## Anisotropy of an epitaxial Fe film from its magnetisation curves

### The data

A (001) Fe film is magnetised in its plane along [100] and along [110]. All readings are made for this exercise and rounded as data are. Let $H$ be the applied field, $M$ the magnetisation component along it, $M_s$ the saturation magnetisation and $m=M/M_s$. The film has $M_s=$ 1.7 × 10⁶ A/m with standard error 1.7 × 10⁴ A/m.

Along [100], $m=1$ for every $H>0$. Along [110], $m$ starts from $m_0=1/\sqrt2$ at $H=0$ and rises reversibly. The fields $B_j=\mu_0H_j$ were read at the equally spaced levels $m_j=1-(4-j)L/4$, with $L=1-1/\sqrt2$:

| $j$ | $m_j$ | $B_j$ (mT) |
|---|---|---|
| 1 | 0.7803 | 9.3 |
| 2 | 0.8536 | 21.4 |
| 3 | 0.9268 | 37.7 |
| 4 | 1 (saturation) | 58.8 |

Each $B_j$ has an independent standard error of 0.2 mT; the levels $m_j$ are taken as free of error.

**Problem.** Find the anisotropy energy density between [110] and [100], then the constants $K_1$ and $K_3$ in

$$f(\varphi)=K_1s+K_3s^2,\qquad s=\sin^2\varphi\cos^2\varphi,$$

where $\varphi$ is the angle between the magnetisation and [100]. Give their standard errors.

### The area rule

The premises are uniform magnetisation of fixed magnitude $M_s$ in the film plane, fixed temperature and mechanical constraints, and zero in-plane demagnetising field. Let $f(\varphi)$ for the moment be any anisotropy energy density. For a field along an axis $n$ at angle $\varphi_n$, reversible magnetisation follows the minimum

$$g_n(H)=\min_\varphi\left[f(\varphi)-\mu_0HM_s\cos(\varphi-\varphi_n)\right].$$

At the minimum the derivative with respect to $\varphi$ vanishes, so $dg_n/dH=-\mu_0M_n(H)$. At $H=0$ both axes give the same value, $\min f$. At a field $H_s$ that saturates both curves, $g_n=f(\varphi_n)-\mu_0H_sM_s$. Integration and subtraction give

$$W\equiv f_{110}-f_{100}=\mu_0\int_0^{H_s}\left(M_{100}-M_{110}\right)dH .$$

No expansion of $f$ has been used, so the rule holds whatever the order of the anisotropy terms.

Here $M_{100}=M_s$. Integration by parts turns the area into an integral over the levels:

$$W=M_s\int_{m_0}^{1}B\,dm .$$

Boole's five-point rule, with $B_0=0$, gives

$$W=M_sL\sum_{j=1}^4w_jB_j,\qquad (w_1,w_2,w_3,w_4)=\frac{(32,12,32,7)}{90}.$$

The readings yield $W=$ 12.0 kJ/m³.

### Separating the constants

For a field along [110], $m=\cos(\varphi-\pi/4)$, hence $s=(2m^2-1)^2/4$. Setting the derivative of $f-M_sBm$ with respect to $m$ to zero gives

$$M_sB=2K_1m(2m^2-1)+K_3m(2m^2-1)^3 .$$

At $m=1$ this becomes $b\equiv M_sB_4=2K_1+K_3$. The energy difference is $W=K_1/4+K_3/16$. Solving the two equations,

$$K_1=8W-\frac b2,\qquad K_3=2b-16W .$$

Thus $K_1=$ 46.2 kJ/m³ and $K_3=$ 7.62 kJ/m³. Both are positive, so $f\ge0$, with its minima at the ⟨100⟩ axes, and $B$ rises with $m$ from $m_0$ to 1. This agrees with the reversible branch assumed.

Boole's rule integrates polynomials up to degree five exactly. The $K_1$ term has degree three; the $K_3$ term has degree seven and leaves an error of magnitude 0.025 J/m³ in $W$, less than a hundredth of the standard error found below.

### Errors carried through

Each result has the form $X=M_s\sum_jc_jB_j$. To first order in independent errors,

$$\sigma_X^2=M_s^2\sigma_B^2\sum_jc_j^2+X^2\left(\frac{\sigma_M}{M_s}\right)^2 ,$$

where $\sigma_B$ and $\sigma_M$ are the standard errors of a field reading and of $M_s$. The coefficients include the shared use of $B_4$ in $W$ and $b$:

| $X$ | $c_j$ | Value (kJ/m³) | $\sigma_X$ (kJ/m³) |
|---|---|---|---|
| $W$ | $Lw_j$ | 12.02 | 0.13 |
| $K_1$ | $8Lw_j-\delta_{j4}/2$ | 46.2 | 0.6 |
| $K_3$ | $2\delta_{j4}-16Lw_j$ | 7.6 | 1.0 |

Here $\delta_{j4}$ is 1 for $j=4$ and 0 otherwise. The relative error is 1.1 % for $W$ and 13 % for $K_3$: the area fixes the energy difference more closely than the readings fix its higher-order part.

### Checking the inference

The inferred constants predict fields of 9.3, 21.6 and 37.7 mT at the first three levels. Each lies within one standard error of its reading. The fourth reading is reproduced by construction.

If $K_3$ were set to zero and the saturation field alone were used, the energy difference would be $b/8=$ 12.5 kJ/m³. This exceeds $W$ by

$$\frac b8-W=\frac{K_3}{16},$$

or 0.48 kJ/m³, which is larger than $\sigma_W$. The area includes the higher-order term without requiring its form.

Where do the readings depart from the curve that the saturation field alone would give? The plot shows the field along [110] minus its value for $K_3=0$ and $K_1=b/2$, with $M_s$ and $B_4$ held at their measured values. The three readings below saturation lie under the zero line by more than their standard error of 0.2 mT, and the area between that line and the inferred curve, multiplied by $M_s$, is the excess $b/8-W$.

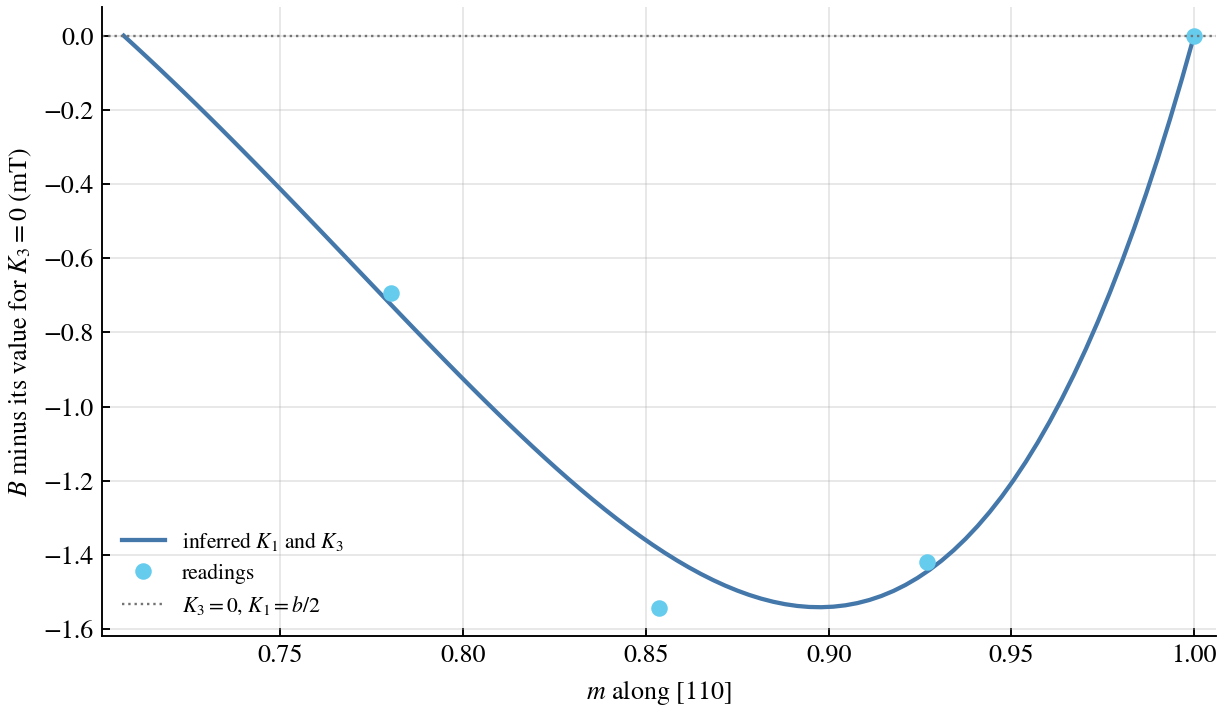

